Notes: how the Mg 3p4s ¹P line responds when one thing changes

Question. I record the photoion yield of Mg vapour across the 3p4s ¹P resonance with a Lorentzian slit. What happens to the peak, the dip, their separation and the excess area if I (1) open the slit, (2) lower q, (3) strengthen the coupling to the continuum, or (4) shift the integration window? For each change I want the sign first, by reasoning, and then the size.

Premises

The model has one isolated resonance at energy Er in one open continuum, 3sεp ¹P, reached from the 3s² ¹S ground state. The background cross-section σ0, the width Γ and the profile index q do not vary with energy. The vapour is optically thin, the photon flux is constant across the scan, and each absorbed photon gives one ion. The yield is then proportional to the cross-section averaged over the slit function, which I normalise to unit area. Γ and the slit width w are full widths at half maximum.

Starting values: Γ = 60 meV and q = 3, both assumed, and w = 20 meV. The sizes below therefore belong to this model line.

Working result

With ε = 2(E − Er)/Γ the line is

σ/σ0 = (q + ε)²/(1 + ε²) = 1 + (q² − 1)/(1 + ε²) + 2qε/(1 + ε²).

Both resonant terms come from Z = 1/(ε + i): its real part is ε/(1 + ε²) and its imaginary part is −1/(1 + ε²). As a function of E, Z is analytic in the upper half-plane and vanishes at infinity, so averaging it over a Lorentzian of width w replaces E by E + iw/2. This turns Γ/2 into (Γ + w)/2 in the denominator and leaves the numerator alone. With

x = 2(E − Er)/(Γ + w) and s = Γ/(Γ + w)

the recorded line becomes

σ/σ0 = 1 + s (q² − 1 + 2qx)/(1 + x²).

The derivative of the fraction is 2(q + x)(1 − qx)/(1 + x²)². For q > 0 it is positive between x = −q and x = 1/q and negative outside. So:

• dip at x = −q, height 1 − s = w/(Γ + w)
• peak at x = 1/q, height 1 + s q²
• separation (Γ + w)(q + 1/q)/2

Changing the signs of q and x together leaves the line unchanged, so a negative q gives the mirror image. For w = 0 the dip is a true zero and the peak is 1 + q².

For the area I integrate σ/σ0 − 1 over E between limits symmetric about Er and then let them go to infinity. The odd term cancels, and

K = (πΓ/2)(q² − 1).

The excess area itself is σ0 K. The symmetric limits are part of the definition, because the odd term falls off as 1/x and its integral depends on how the limits are taken.

Change 1: open the slit from 20 to 60 meV

Reasoning. s falls, so the peak drops and the dip fills in. Both excursions from the background shrink by the same factor. Γ + w grows, so the two extrema move apart. K does not contain w and must stay put.

Calculation. s goes from 0.750 to 0.500. The peak falls from 7.75 to 5.50, the dip rises from 0.250 to 0.500, and the separation grows from 133 to 200 meV. K stays at 754 meV.

Change 2: lower q from 3 to 0.5, an assumed value, with Γ, σ0 and w fixed

Reasoning. The peak must fall, since its excess is s q². My first impulse is to let the dip become shallower too, but its height 1 − s has no q in it. It stays equally deep and moves towards Er, while the peak moves away from Er. The area changes sign, because q² is now below 1: the line removes more yield than it adds.

Calculation. The peak falls to 1.19 and the dip stays at 0.250. The dip moves from −120 to −20.0 meV relative to Er, and the peak from 13.3 to 80.0 meV. K goes from 754 to −70.7 meV.

Change 3: raise the coupling V by a factor √2

Reasoning. Γ = 2πV² doubles. It is tempting to hold q and let K double, but q contains V as well:

q = A/(πVc).

Here c is the dipole amplitude to the unperturbed, energy-normalised continuum, and A is the amplitude to the discrete state including its continuum admixture. I take all three as real and hold A and c fixed. Then q²Γ = 2A²/(πc²) does not change, and I write

K = (π/2)(q²Γ − Γ), peak = 1 + q²Γ/(Γ + w).

Both decrease as Γ grows. So the area goes down, opposite to the fixed-q guess. The dip, w/(Γ + w), gets deeper.

Calculation. Γ becomes 120 meV and q becomes 2.12. The peak falls to 4.86 and the dip to 0.143. K drops by π/2 times the increase in Γ, from 754 to 660 meV. Holding q would have given 1510 meV.

Change 4: shift the integration window

I go back to the starting line and integrate over a finite window, Er ± 400 meV. Then I move the whole window up by 100 meV.

Reasoning. The shift adds a strip above the resonance and drops an equally wide strip below it. For q > 1 the excess is positive everywhere above Er, so the new strip adds area. Below Er the excess is negative once x < −(q² − 1)/(2q) = −1.33. The dropped strip runs from x = −10.0 to x = −7.50, entirely in that negative region, so losing it also raises the result. The apparent area must increase, although the line has not changed.

Calculation. Between the limits x = a and x = b the integral is

(Γ/2){(q² − 1)[arctan b − arctan a] + q ln[(1 + b²)/(1 + a²)]}.

The centred window gives 706 meV and the shifted one 794 meV, a rise of 87.8 meV. The arctangent part alone changes by −3.13 meV, and the logarithm supplies 90.9 meV. With q reversed in sign the logarithmic part would change sign, and the same shift would lower the area.

Summary (heights in units of σ0, separation and K in meV)

case | peak | dip | separation | K
start | 7.75 | 0.250 | 133 | 754
wider slit | 5.50 | 0.500 | 200 | 754
lower q | 1.19 | 0.250 | 100 | −70.7
stronger coupling | 4.86 | 0.143 | 181 | 660

What I take from the table: the dip height responds to w/Γ and not to q. With w known, a dip height b between 0 and 1 gives Γ = w(1 − b)/b, and the peak height then gives q² = (peak − 1)/(1 − b). The sign of q follows from the side on which the dip lies: below Er for positive q, above it for negative q.

E − Er is varied across the recorded line for the four cases in the table, with σ0 fixed. The starting line has Γ = 60 meV, q = 3 and w = 20 meV; the wider slit changes only w, to 60 meV, the lower q changes only q, to 0.5, and the stronger coupling changes Γ to 120 meV and q to 2.12. Lowering q moves the dip without changing its height, whereas the wider slit fills it in and the stronger coupling deepens it; the peak falls in all three cases.

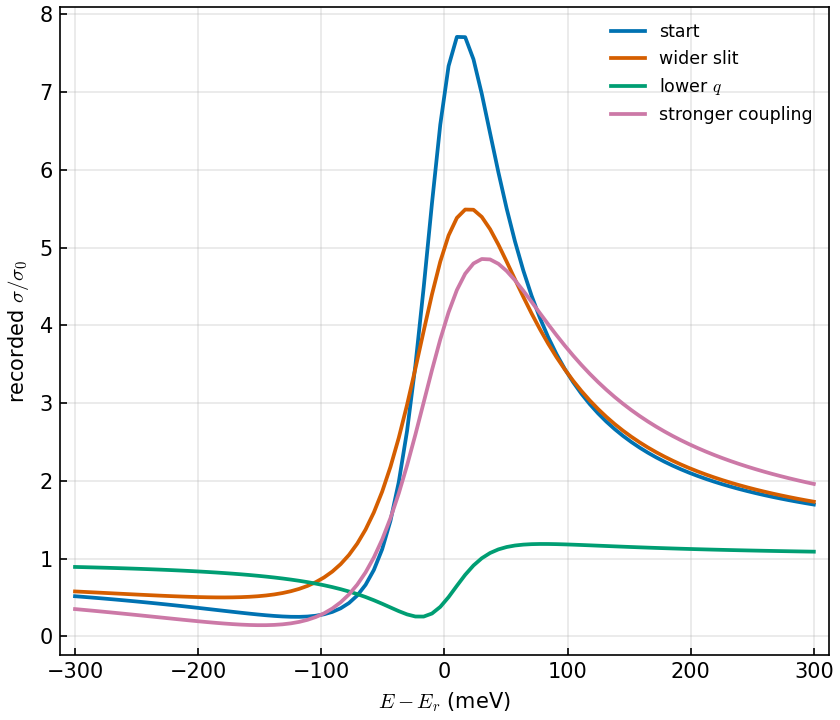

